# What moves the background under a 4d doublet?

**Lecturer:** The sample is a thick gold film, and we record the Au 4d doublet. Six things will be changed, one at a time: the inelastic mean free path, the emission angle, the energy scale of the losses, the film thickness, a cap on the film, and the loss probability used in the analysis. Each time you say whether the lines and the background rise or fall, and then we calculate. The tool is Tougaard's relation

$$F(E)=J(E)-\lambda\int_E^\infty K(E'-E)\,J(E')\,dE' .$$

$J$ is the measured spectrum against kinetic energy $E$, corrected for the analyser's response and for emission from other lines. $K(T)$ is the probability of an energy loss $T$ per unit path and unit energy. $\lambda$ is the mean path between inelastic collisions, so $\int_0^\infty K\,dT=1/\lambda$. $F$ is the spectrum of the electrons that leave without loss.

**Student:** I object already. One convolution with $K$ describes one loss. Electrons from deep in the film have lost energy five times. Who removes those?

**Lecturer:** Look at what stands under the integral. It is $J$, and $J$ contains the electrons that have lost energy four times.

**Student:** That gives me a fifth loss. It doesn't tell me that the amount is right.

**Lecturer:** Then we count. The premises are these:

- The emitters have a uniform density $n$ from the surface down to unlimited depth, and they are excited equally at all depths.
- Electrons travel straight, so depth $z$ means a path $x=z/\cos\theta$, with $\theta$ measured from the surface normal.
- $K$ is the same at all depths and at all energies in the window, and crossing the surface adds no loss.
- The analyser accepts electrons from a fixed surface area $S$.

Collisions then follow Poisson's law. After a path $x$, the probability of exactly $m$ losses is $e^{-x/\lambda}(x/\lambda)^m/m!$. Sum over depth:

$$\int_0^\infty e^{-z/(\lambda\cos\theta)}\,\frac{1}{m!}\left(\frac{z}{\lambda\cos\theta}\right)^{m}dz=\lambda\cos\theta .$$

**Student:** The $m$ has gone.

**Lecturer:** That is the heart of it. Every order of loss contributes the same number of electrons. Write $k=\lambda K$, which has unit area, and write $k*J$ for the integral of $k(E'-E)J(E')$ over $E'>E$. If $F_0$ is the spectrum one emitter sends towards the analyser, then

$$J=F+k*F+k*k*F+\dots,\qquad F=nS\lambda\cos\theta\,F_0 .$$

One more convolution moves each term up by one place:

$$k*J=k*F+k*k*F+\dots$$

Subtract, and $F$ remains. The terms are non-negative, and their sum over a finite energy window is finite because $k$ has no weight at zero loss. The subtraction is therefore allowed.

## The model

**Student:** To predict sizes I need a $K$.

**Lecturer:** We take a model metal film with a doublet of this kind. Its parameters are assumed, so the numbers belong to the model and not to gold. The loss function is

$$k(T)=\frac{T}{w^2}\,e^{-T/w},$$

with an assumed energy scale $w$ of 20 eV. The mean free path is an assumed 1.5 nm. The doublet is two lines of zero width, an assumed 18 eV apart. We assume that the line at higher kinetic energy holds 3/5 of the loss-free area $A$, and the other 2/5.

**Student:** And the multiple losses?

**Lecturer:** Use $\int_0^T(T-u)\,u^{2m-1}du/(2m-1)!=T^{2m+1}/(2m+1)!$. By induction, $m$ losses in a row have the distribution

$$k_m(T)=\frac{T^{2m-1}}{(2m-1)!\,w^{2m}}\,e^{-T/w}.$$

The sum over $m\ge1$ is a hyperbolic sine times the exponential, so a line of unit area carries the background

$$r(T)=\sum_{m\ge1}k_m(T)=\frac{1-e^{-2T/w}}{2w}.$$

We read the background at $T_b$, which is 30 eV below the upper line and below the lower line too. With $\Delta$ for the splitting,

$$\frac{J(T_b)}{A}=\tfrac35\,r(T_b)+\tfrac25\,r(T_b-\Delta).$$

At normal emission, $\theta=0$, this is 0.0212 per eV. Call it the reference background. Now start changing things.

## Change 1: a longer mean free path

**Lecturer:** All collisions become half as frequent, with the same distribution of losses. The mean free path goes from 1.5 nm to an assumed 3 nm. What happens to the background relative to the lines?

**Student:** Half the collisions, so half the background.

**Lecturer:** For an electron from a given depth, the expected number of collisions does halve. But which depths now reach the analyser?

**Student:** Deeper ones. Those electrons have longer paths, and they bring the collisions back.

**Lecturer:** Does the compensation leave a remainder?

**Student:** The depth integral was $\lambda\cos\theta$ for every $m$. Loss-free electrons grow by the factor 2, and so does every order of loss. And $k=\lambda K$ hasn't changed, because $K$ fell as $\lambda$ rose. The whole spectrum doubles and its shape stays.

**Lecturer:** So the ratio of background to line doesn't reveal $\lambda$ in this sample.

## Change 2: tilting the sample

**Lecturer:** Turn from normal emission to $\theta$ = 60°.

**Student:** Grazing emission looks at the surface. Shallow electrons have lost less, so this time the background must drop relative to the lines.

**Lecturer:** The accepted depths are shallower. What about the path from each depth?

**Student:** Longer by $1/\cos\theta$. So the paths have the same distribution as before, and there are fewer emitters in the accepted depth. Lines and background both fall to 0.500 of their former size, and the shape stays again.

**Lecturer:** Yes, with $S$ fixed. If the accepted area grows as $1/\cos\theta$, that factor cancels the loss and the spectrum doesn't change at all.

## Change 3: larger losses

**Lecturer:** Now stretch the loss function. Raise $w$ from 20 eV to an assumed 25 eV and leave $\lambda$ alone.

**Student:** The lines keep their area, since $F$ contains $\lambda$ and not $w$. Every order of loss also keeps its area. So the background has moved, but at $T_b$ I can't tell the sign.

**Lecturer:** Let $p$ be the old scale divided by the new one. Stretching turns $r(T)$ into $p\,r(pT)$.

**Student:** The factor $p$ dilutes the electrons over a wider range. And $r$ rises with $T$, so reading it at the smaller argument $pT$ lowers it further. The background falls, to less than $p$ times its old value.

**Lecturer:** Can you also give a lower limit?

**Student:** $r$ starts at zero and bends downwards, so $r(pT)>p\,r(T)$. The factor lies between $p^2$ and $p$, for each line and hence for their sum. That is between 0.640 and 0.800.

**Lecturer:** The formula gives 0.746. The two limits have a meaning. Close to a line, $r\approx T/w^2$, which gives $p^2$. Far below it, $r$ tends to $1/(2w)$, one over the mean loss, which gives $p$.

## Change 4: a thin film

**Student:** So far the relation has survived everything. Let me break it. Make the film 3 nm thick, on a substrate that emits nothing in this window.

**Lecturer:** Good choice, since it attacks the premise of unlimited depth. Predict first.

**Student:** The deep emitters are missing. They sent few loss-free electrons and many that had lost energy. So the background falls more than the lines.

**Lecturer:** And if you still apply the relation?

**Student:** It expects equal numbers in every order. Now the higher orders are short of electrons. The single-loss electrons, for instance, are fewer than the loss-free ones, but the integral subtracts as many as there are loss-free ones. It takes away too much, and the result goes negative below the lines.

**Lecturer:** Both signs are right. For the size, let $\tau=d/(\lambda\cos\theta)$, which is 2 here. The weight of order $m$, relative to the thick film, is

$$P_m=\int_0^\tau e^{-y}\,\frac{y^m}{m!}\,dy,\qquad P_m-P_{m-1}=-e^{-\tau}\,\frac{\tau^m}{m!},$$

where the second equation follows from integration by parts for $m\ge1$. The lines keep the fraction $P_0=1-e^{-\tau}$, which is 0.865. The background at $T_b$ keeps

$$\frac{\sum_{m\ge1}P_m\left[\tfrac35k_m(T_b)+\tfrac25k_m(T_b-\Delta)\right]}{\tfrac35r(T_b)+\tfrac25r(T_b-\Delta)},$$

which is 0.531.

**Student:** And the negative part?

**Lecturer:** Applying the relation puts $P_m-P_{m-1}$ in front of $k_m$. A line of unit area in the thick film therefore leaves $-g(\tau,T)$ below itself, with

$$g(\tau,T)=e^{-\tau}\sum_{m\ge1}\frac{\tau^m}{m!}\,k_m(T).$$

Weighted over the two lines at $T_b$, the remainder is −26.9 percent of the reference background.

**Student:** Is there a check that needs no loss function?

**Lecturer:** Integrate $g$ over all losses. Each $k_m$ has unit area, so the result is $1-e^{-\tau}$. The negative area equals the area of the surviving lines, and the total of the extracted spectrum is zero.

**Student:** What if I tilt this thin film to 60°? Now I expect the shape to change.

**Lecturer:** It does, because $\tau$ doubles to 4. Compare with a thick film at the same tilt. Does the negative remainder shrink?

**Student:** A longer path makes the film look thicker, so yes.

**Lecturer:** Check that order by order. Doubling $\tau$ multiplies the term of order $m$ in $g$ by $2^m e^{-\tau}$, with the old $\tau$. For $m=1,2,3$ that is 0.271, 0.541 and 1.08.

**Student:** The third order grows! Then my argument isn't enough.

**Lecturer:** It leaves the sign to the weights of the orders at $T_b$. The sum decides: the remainder goes from −26.9 to −9.02 percent of the background of a thick film at the same tilt. It shrinks here, as you guessed, because the first two orders carry the larger part.

Does tilting shrink the remainder at every film thickness? The plot shows the remainder at $T_b$ against $d$, at normal emission and at 60°, each relative to a thick film at the same tilt, with $\lambda$ = 1.5 nm and $w$ = 20 eV held fixed. It doesn't: to the left of the crossing the tilt makes the remainder more negative, and only to the right, where our film lies, does it bring the remainder closer to zero.

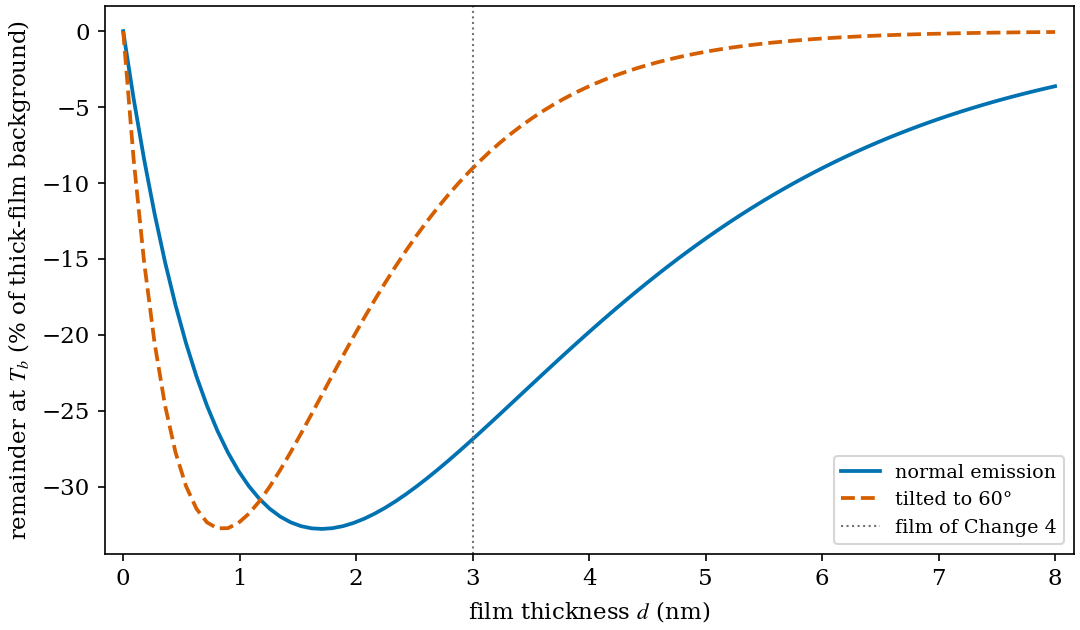

## Change 5: a cap on the thick film

**Lecturer:** Go back to the thick film at normal emission. Cover it with 3 nm of a material that emits nothing in the window. We assume that it has the same $\lambda$ and $K$ as the film.

**Student:** All the electrons must cross the cap. The lines weaken. The background gains from the extra losses, so it rises.

**Lecturer:** Relative to the lines, or in absolute terms?

**Student:** I said it rises. Isn't that both?

**Lecturer:** Compare with the last case. The thick film without a cap is a thin layer of thickness $d$ plus everything below it. The emitters under the cap play the part of everything below. So the capped spectrum is the thick-film spectrum minus the thin-film spectrum.

**Student:** Then the background can't rise in absolute terms. It keeps one minus the thin film's fraction, which is 0.469. The lines keep $e^{-\tau}$, which is 0.135. The ratio of background to lines rises by a factor of 3.46.

**Lecturer:** And after you apply the relation?

**Student:** It is linear. The thick film leaves nothing below the lines and the thin film leaves $-g$, so the capped film leaves $+g$. That is 26.9 percent of the reference background, now positive.

**Lecturer:** So with the correct $\lambda K$, the remainder at $T_b$ is negative for the thin bare film and positive for the thick film under the cap.

## Change 6: a wrong loss probability

**Student:** There's another way to get a positive remainder. Suppose the film is thick and bare, but my $K$ in the analysis is 10 percent too small at every $T$.

**Lecturer:** Then predict its size.

**Student:** I subtract too little, so the remainder is positive. But $J$ contains many orders of loss, so the errors should pile up to more than 10 percent.

**Lecturer:** Does your wrong $K$ act on the electrons in the film?

**Student:** No. $J$ is measured and stays as it is. The wrong factor enters once.

**Lecturer:** Let the true $K$ be replaced by $(1-\varepsilon)K$. The relation returns

$$J-(1-\varepsilon)\,k*J=F+\varepsilon\,k*J .$$

Away from the lines $F=0$, so there $k*J=J$.

**Student:** Then the remainder is $\varepsilon J$, exactly 10 percent of the measured background at each such energy. Nothing piles up.

## The six answers together

**Lecturer:** Put them side by side. Lines and background are given relative to the thick, bare film at normal emission. The remainder at $T_b$ is in percent of that film's background. In the first five changes the analysis uses the correct $\lambda K$.

| Change | Lines | Background at $T_b$ | Remainder (%) |
|---|---|---|---|
| Longer $\lambda$ | 2 | 2 | 0 |
| Tilt of the thick film | 0.500 | 0.500 | 0 |
| Larger $w$ | 1 | 0.746 | 0 |
| Thin film, normal emission | 0.865 | 0.531 | −26.9 |
| Cap on the thick film | 0.135 | 0.469 | 26.9 |
| $K$ too small in the analysis | 1 | 1 | 10 |

**Student:** The first three change the spectrum, but the relation still returns clean lines. The fourth and fifth change the distribution of emitters in depth, so the orders no longer have equal weight. The sixth leaves the sample alone and spoils the subtraction.

**Lecturer:** And the equal weights are why one convolution was enough: it moves each order onto the next, and the amounts match when the emitters are uniform in depth.